\section*{Initial decay rate of a timed Dicke state in a cold atomic cloud}

\subsection*{Problem}

The cloud of a rubidium magneto-optical trap is modelled as $N$ identical two-level atoms. The model atom has an assumed transition wavelength $\lambda=800$~nm and an assumed lifetime $\tau=25$~ns, so all numerical results belong to this model. Write $k=2\pi/\lambda$, and let $\Gamma=1/\tau$ be the population decay rate of an isolated atom. The positions $\mathbf r_j$ are drawn independently from the probability density
\begin{equation}
p(\mathbf r)=\frac{e^{-r^2/2\sigma^2}}{(2\pi\sigma^2)^{3/2}},
\end{equation}
with rms width $\sigma=1$~mm along each axis. At $t=0$ the field is empty and the atoms share one excitation in the timed Dicke state
\begin{equation}
|\mathbf k_0\rangle=\frac{1}{\sqrt N}\sum_{j=1}^{N}e^{i\mathbf k_0\cdot\mathbf r_j}\,|j\rangle ,\qquad |\mathbf k_0|=k .
\end{equation}
Here $|j\rangle$ means that atom $j$ is excited and all others are in the ground state. The phases are those of a plane wave travelling along $\mathbf k_0$, the forward direction.

Let $P(t)$ be the probability that the excitation is still in the atoms. The initial rate $\Gamma_N$ is $-dP/dt$ at $t=0$, averaged over the positions. Use these premises:
\begin{itemize}
\item Light is a scalar wave, so a single atom radiates isotropically. Radiation is its sole decay channel.
\item The atoms are at rest and the trapping fields are off.
\item The coupling is weak, $\Gamma_N\ll ck$, and the light transit time is short, $\sigma/c\ll1/\Gamma_N$, with $c$ the speed of light. Fermi's golden rule is applied under these conditions.
\end{itemize}

(a) Derive $\Gamma_N$ in terms of $N$ and $s=k\sigma$. (b) Express it for a large cloud through the peak resonant optical depth $b_0$. (c) Find the angular width of the emission. (d) Evaluate the results for $b_0=1$, $10$ and $100$.

\subsection*{Solution}

\paragraph{(a) Adding the amplitudes.}
Atom $j$ emits a photon of wave vector $\mathbf k$, with $|\mathbf k|=k$, with an amplitude proportional to $e^{-i\mathbf k\cdot\mathbf r_j}$. Every atom leads to the same final state, so the amplitudes add before they are squared. With $\mathbf q=\mathbf k_0-\mathbf k$, the golden rule gives the rate per solid angle
\begin{equation}
w=\frac{\Gamma}{4\pi N}\Bigl|\sum_{j}e^{i\mathbf q\cdot\mathbf r_j}\Bigr|^2
=\frac{\Gamma}{4\pi N}\sum_{j,m}e^{i\mathbf q\cdot(\mathbf r_j-\mathbf r_m)} .
\end{equation}
The prefactor is fixed by requiring $w=\Gamma/4\pi$ for $N=1$.

The $N$ terms with $j=m$ each equal one. Because the positions are independent, each of the other $N(N-1)$ terms averages to the squared modulus of
\begin{equation}
\int p(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r=e^{-q^2\sigma^2/2}.
\end{equation}
If $\theta$ is the angle between $\mathbf k$ and $\mathbf k_0$, then $q^2=2k^2(1-\cos\theta)$, and the averaged pattern is
\begin{equation}\label{eq:pattern}
\langle w\rangle=\frac{\Gamma}{4\pi}\Bigl[1+(N-1)\,e^{-2s^2(1-\cos\theta)}\Bigr].
\end{equation}
It consists of an isotropic background and a forward lobe produced by interference. With $u=\cos\theta$, the average of the exponential over all directions is
\begin{equation}
\frac12\int_{-1}^{1}e^{-2s^2(1-u)}\,du=\frac{1-e^{-4s^2}}{4s^2}.
\end{equation}
Integrating Eq.~\eqref{eq:pattern} over the full solid angle therefore gives
\begin{equation}\label{eq:rate}
\Gamma_N=\Gamma\left[1+(N-1)\,\frac{1-e^{-4s^2}}{4s^2}\right].
\end{equation}
For $s\to0$ the amplitudes are in phase in every direction, and $\Gamma_N\to N\Gamma$.

\paragraph{(b) Introducing the optical depth.}
Define $b_0$ as the resonant cross-section $A$ of one atom times the number of atoms per unit area along a line through the cloud centre. The partial-wave formula for a lossless isotropic scatterer gives the cross-section $(4\pi/k^2)\sin^2\delta$. On resonance the phase shift is $\delta=\pi/2$, so the scalar model has $A=4\pi/k^2$, and
\begin{equation}\label{eq:depth}
b_0=AN\int_{-\infty}^{\infty}p(0,0,z)\,dz=\frac{4\pi}{k^2}\,\frac{N}{2\pi\sigma^2}=\frac{2N}{s^2}.
\end{equation}
Since $N/4s^2=b_0/8$, Eq.~\eqref{eq:rate} becomes
\begin{equation}
\frac{\Gamma_N}{\Gamma}=1+\frac{b_0}{8}-\epsilon,\qquad
\epsilon=\frac{1+(N-1)e^{-4s^2}}{4s^2}.
\end{equation}
At fixed $b_0$ the remainder $\epsilon$ vanishes as $s\to\infty$, leaving
\begin{equation}\label{eq:large}
\Gamma_N\simeq\Gamma\left(1+\frac{b_0}{8}\right).
\end{equation}
Large clouds of equal optical depth thus have the same initial rate, whatever their atom number.

\paragraph{(c) The forward cone.}
The lobe in Eq.~\eqref{eq:pattern} falls to $1/e$ of its peak where $2s^2(1-\cos\theta)=1$. For $s\ge1/2$ this defines the half-angle
\begin{equation}
\theta_c=2\arcsin\frac{1}{2s},
\end{equation}
which approaches $1/s$ for large $s$. The background carries the rate $\Gamma$, so the whole lobe carries the share $\eta_L=1-\Gamma/\Gamma_N$ of the initial emission. Integrating both terms of Eq.~\eqref{eq:pattern} over $\theta\le\theta_c$ gives the share inside the cone,
\begin{equation}
\eta_c=\frac{\Gamma}{\Gamma_N}\,\frac{1+(N-1)(1-e^{-1})}{4s^2}.
\end{equation}

\paragraph{(d) Numbers.}
The data give $\Gamma=0.0400\ \mathrm{ns}^{-1}$, $k=7.85 \times 10^{6}\ \mathrm{m}^{-1}$ and $A=2.04 \times 10^{-9}\ \mathrm{cm}^2$. The dimensionless size is
\begin{equation}
s=(7.85 \times 10^{6}\ \mathrm{m}^{-1})(0.00100\ \mathrm{m})=7850,
\end{equation}
so $\theta_c=1.27 \times 10^{-4}$~rad at all three optical depths. Equation~\eqref{eq:depth} gives $N=b_0s^2/2$, and Eq.~\eqref{eq:rate} gives the rates:

\begin{center}
\begin{tabular}{cccccc}
\hline
$b_0$ & $N$ & $\Gamma_N/\Gamma$ & $1/\Gamma_N$ (ns) & $\eta_L$ (\%) & $\eta_c$ (\%)\\
\hline
$1$ & $3.08 \times 10^{7}$ & $1.125$ & $22.2$ & $11.1$ & $7.02$\\
$10$ & $3.08 \times 10^{8}$ & $2.250$ & $11.1$ & $55.6$ & $35.1$\\
$100$ & $3.08 \times 10^{9}$ & $13.50$ & $1.85$ & $92.6$ & $58.5$\\
\hline
\end{tabular}
\end{center}

For $b_0=100$ the remainder is $\epsilon=4.05 \times 10^{-9}$, and Eq.~\eqref{eq:large} reproduces the last row:
\begin{equation}
\Gamma_N\simeq(0.0400\ \mathrm{ns}^{-1})\left(1+\frac{100}{8}\right)=0.540\ \mathrm{ns}^{-1}.
\end{equation}
At this largest rate, $\Gamma_N/ck=2.29 \times 10^{-7}$ and $\sigma\Gamma_N/c=0.00180$, so both golden-rule conditions hold in all three cases.

By Eq.~\eqref{eq:large}, $\eta_L\simeq b_0/(8+b_0)$, so the lobe and the background carry equal rates at $b_0=8$. At $b_0=1$ most of the initial emission is isotropic. At $b_0=100$ the model cloud starts to decay $13.5$ times as fast as one atom, and $92.6$\,\% of that emission goes into the forward lobe.

The plot below shows $\Gamma_N/\Gamma$ from Eq.~\eqref{eq:rate} against the size $s$, with $N$ held fixed at each of the three tabulated values; the vertical line marks the model cloud, $s=7850$. The rate stays near $N\Gamma$ for $s\ll1$, falls as $1/s^2$ while $b_0=2N/s^2\gg8$, and levels off at the single-atom rate $\Gamma$ once the cloud is optically thin. The large-cloud form, Eq.~\eqref{eq:large}, drawn for the largest $N$, departs from the full result only for $s$ below about 1.

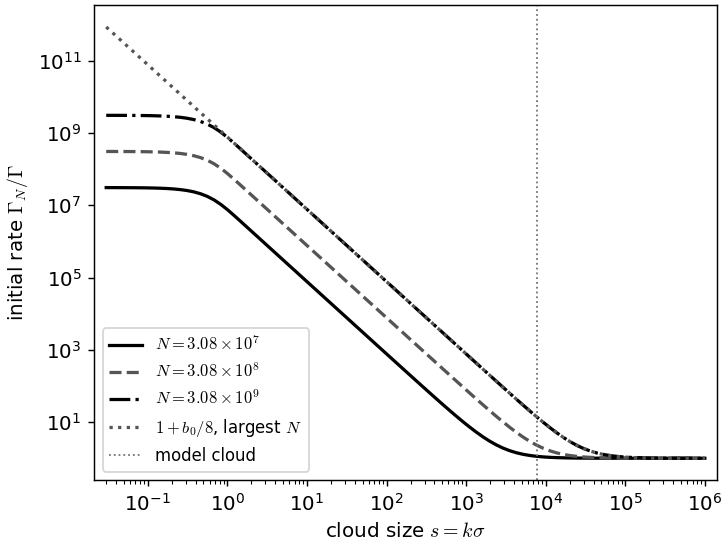

